\section*{Incipience superheat in an air-saturated dielectric coolant}

\textbf{Problem.} A chip lies in an open tank of air-saturated dielectric coolant at pressure $p_l=100$ kPa and bath temperature $T_b=300$ K. A cavity in its surface, with a circular mouth of radius $r$, holds an embryo of vapour and air. Using one coordinate for the embryo, find the wall temperature $T_w$ at which the cavity activates, and compare with the general law for small shifts. The superheat is $\Delta T=T_w-T_s$, where $T_s>T_b$ is the saturation temperature of the pure coolant at $p_l$.

\subsection*{Premises}

\begin{enumerate}
\item The meniscus is a spherical cap pinned at the rim, with constant surface tension $\sigma$. Gravity is left out. The embryo and the adjacent liquid are at $T_w$.
\item Vapour and air are ideal gases, and the latent heat per unit mass $h_{fg}$ is constant. The specific volume of the liquid is set to zero, and dissolved air leaves its chemical potential unchanged. The vapour in the embryo therefore has the pressure $p_{\mathrm{sat}}(T_w)$.
\item The embryo is in equilibrium with the dissolved air, whose concentration has the bath value everywhere. Henry's constant is independent of temperature. The air partial pressure $p_g$ is therefore independent of embryo size and of $T_w$.
\item Activation means the loss of the stable position of the meniscus.
\end{enumerate}

\subsection*{(a) The one-coordinate model}

A cap of height $z$ has area $A=\pi(r^2+z^2)$ and volume $V=\pi z(3r^2+z^2)/6$. At fixed temperature and chemical potentials the grand potential is $\Omega=\sigma A-\Delta p\,V$ plus a constant, where $\Delta p=p_{\mathrm{sat}}(T_w)+p_g-p_l$. With $q=z/r$ and $s=r\,\Delta p/(2\sigma)$,
\begin{equation}
\omega(q)=\frac{\Omega(z)-\Omega(0)}{\pi\sigma r^2}=q^2-s\left(q+\frac{q^3}{3}\right),
\qquad \omega'(q)=2q-s(1+q^2).
\end{equation}
For $0<s<1$ there are two stationary points,
\begin{equation}
q_\pm=\frac{1\pm\sqrt{1-s^2}}{s},\qquad \omega''(q_\pm)=\mp2\sqrt{1-s^2}.
\end{equation}
The embryo rests at the minimum $q_-$, behind the barrier
\begin{equation}
\omega(q_+)-\omega(q_-)=\frac{4(1-s^2)^{3/2}}{3s^2}.
\end{equation}
At $s=1$ the two points merge in the hemisphere $q=1$ and the barrier vanishes. For $s>1$, $\omega'<0$ at every height because $1+q^2\ge2q$, so the cap grows. The activation condition is thus $s=1$:
\begin{equation}
p_{\mathrm{sat}}(T_w)+p_g=p_l+\frac{2\sigma}{r}.
\label{eq:act}
\end{equation}

\subsection*{(b) Closed-form superheat}

Let $R_v=R/M$, with $R$ the gas constant and $M$ the molar mass of the coolant, and let $\rho_v=p_l/(R_vT_s)$ be the density of its pure saturated vapour at $p_l$. Under premise 2 the Clausius--Clapeyron equation reads $d\ln p_{\mathrm{sat}}/dT=h_{fg}/(R_vT^2)$, whence
\begin{equation}
p_{\mathrm{sat}}(T)=p_l\exp\left[B\left(1-\frac{T_s}{T}\right)\right],
\qquad B=\frac{h_{fg}}{R_vT_s}=\frac{\rho_vh_{fg}}{p_l}.
\end{equation}
Substitution in \eqref{eq:act} gives, for $-1<x<e^B-1$,
\begin{equation}
\boxed{\Delta T=T_s\,\frac{\ln(1+x)}{B-\ln(1+x)}},
\qquad x=\frac{2\sigma/r-p_g}{p_l}.
\label{eq:closed}
\end{equation}

The bath is taken to be in equilibrium with vapour-saturated air of total pressure $p_l$ at its free surface. Premise 3 then gives
\begin{equation}
p_g=p_l-p_{\mathrm{sat}}(T_b).
\end{equation}
The superheat is negative for $r>r_0=2\sigma/p_g$: such cavities activate below the boiling point. Condition \eqref{eq:act} becomes $p_{\mathrm{sat}}(T_w)=p_{\mathrm{sat}}(T_b)+2\sigma/r$, so $T_w$ exceeds $T_b$ and tends to it as $r\to\infty$.

\subsection*{(c) The general law}

Part (a) holds for any equation of state if $p_{\mathrm{sat}}(T_w)$ is replaced by the vapour partial pressure $p_v$. Suppose that partial pressures add and that air alters neither chemical potential (per unit mass) in the equilibrium condition $\mu_v(p_v,T)=\mu_l(p_l,T)$. Differentiating at fixed $p_l$, from $T=T_s$ and $p_v=p_l$, gives $dp_v/\rho_v=(s_v-s_l)\,dT$, where the specific entropies differ by $s_v-s_l=h_{fg}/T_s$. Activation requires $p_v-p_l=2\sigma/r-p_g$, so to first order
\begin{equation}
\boxed{\Delta T_{\mathrm{lin}}=\frac{T_s}{\rho_vh_{fg}}\left(\frac{2\sigma}{r}-p_g\right)}.
\label{eq:lin}
\end{equation}
In the model this equals $T_sx/B$, while \eqref{eq:closed} expands as
\begin{equation}
\Delta T=\frac{T_sx}{B}\left[1-\left(\frac12-\frac1B\right)x+O(x^2)\right].
\label{eq:series}
\end{equation}
The model thus reproduces the general law for $|x|\ll1$. This condition restricts the difference of $2\sigma/r$ and $p_g$, rather than each separately.

Moreover, $p_{\mathrm{sat}}''=p_{\mathrm{sat}}BT_s(BT_s-2T)/T^4$. When $T_s$ and $T_w$ are below $BT_s/2$, the saturation curve therefore lies above its tangent at $T_s$, and $\Delta T\le\Delta T_{\mathrm{lin}}$.

\subsection*{(d) Numbers}

Take a model coolant with the assumed parameters $T_s=330$ K, $h_{fg}=90$ kJ/kg, $M=340$ g/mol and $\sigma=8$ mN/m; the results belong to this model. Then $\rho_v=12.4$ kg/m$^3$, $B=11.2$, $p_g=67.2$ kPa and $r_0=238$ nm. In the table, $\Delta T_0$ is \eqref{eq:closed} for degassed liquid, $p_g=0$.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$r$ (nm) & $x$ & $\Delta T$ (K) & $\Delta T_{\mathrm{lin}}$ (K) & $\Delta T_0$ (K)\\
\hline
100 & $0.928$ & $20.64$ & $27.45$ & $30.92$\\
200 & $0.128$ & $3.60$ & $3.78$ & $18.36$\\
500 & $-0.352$ & $-12.36$ & $-10.42$ & $8.42$\\
2000 & $-0.592$ & $-24.56$ & $-17.52$ & $2.29$\\
\hline
\end{tabular}
\end{center}

At $r=200$ nm the linear law exceeds the closed form by 5.1\%; the leading correction in \eqref{eq:series} predicts 5.2\%. The last two rows have $r>r_0$ and activate below $T_s$.

According to \eqref{eq:lin}, air lowers the superheat by $T_sp_g/(\rho_vh_{fg})=19.9$ K at every radius. That statement needs both the aerated and the degassed value of $x$ to be small, whereas here they differ by $p_g/p_l=0.672$. The closed form gives a lowering $\Delta T_0-\Delta T$ that rises from 10.3 K at $r=100$ nm to 26.9 K at $r=2000$ nm.

For which cavities does the linear law hold, and how far does air lower the superheat? The figure shows $\Delta T$, $\Delta T_{\mathrm{lin}}$ and $\Delta T_0$ against $r$ for the model coolant at $p_l=100$ kPa and $T_b=300$ K. The linear law touches the closed form at $r_0=238$ nm, where both vanish, and lies above it on either side; for large cavities $\Delta T_0$ tends to zero while $\Delta T$ tends to $T_b-T_s$, so the lowering by air approaches the bath subcooling of 30 K.

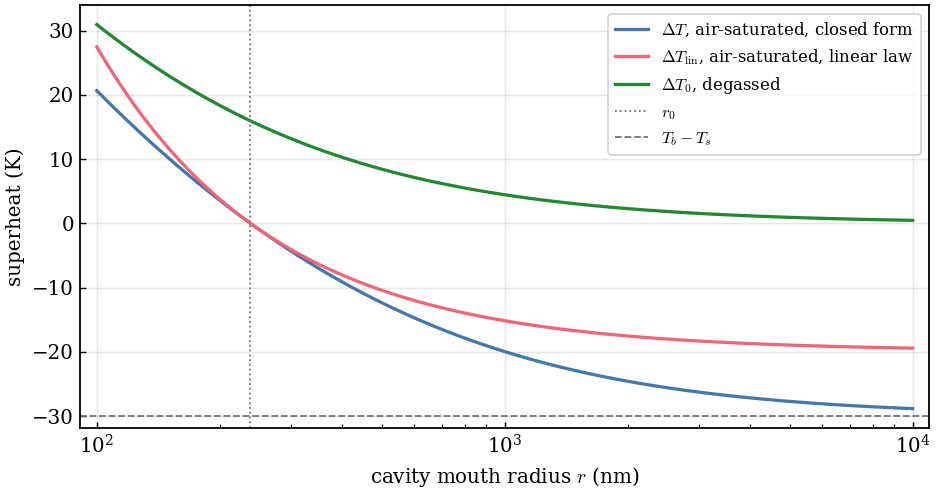

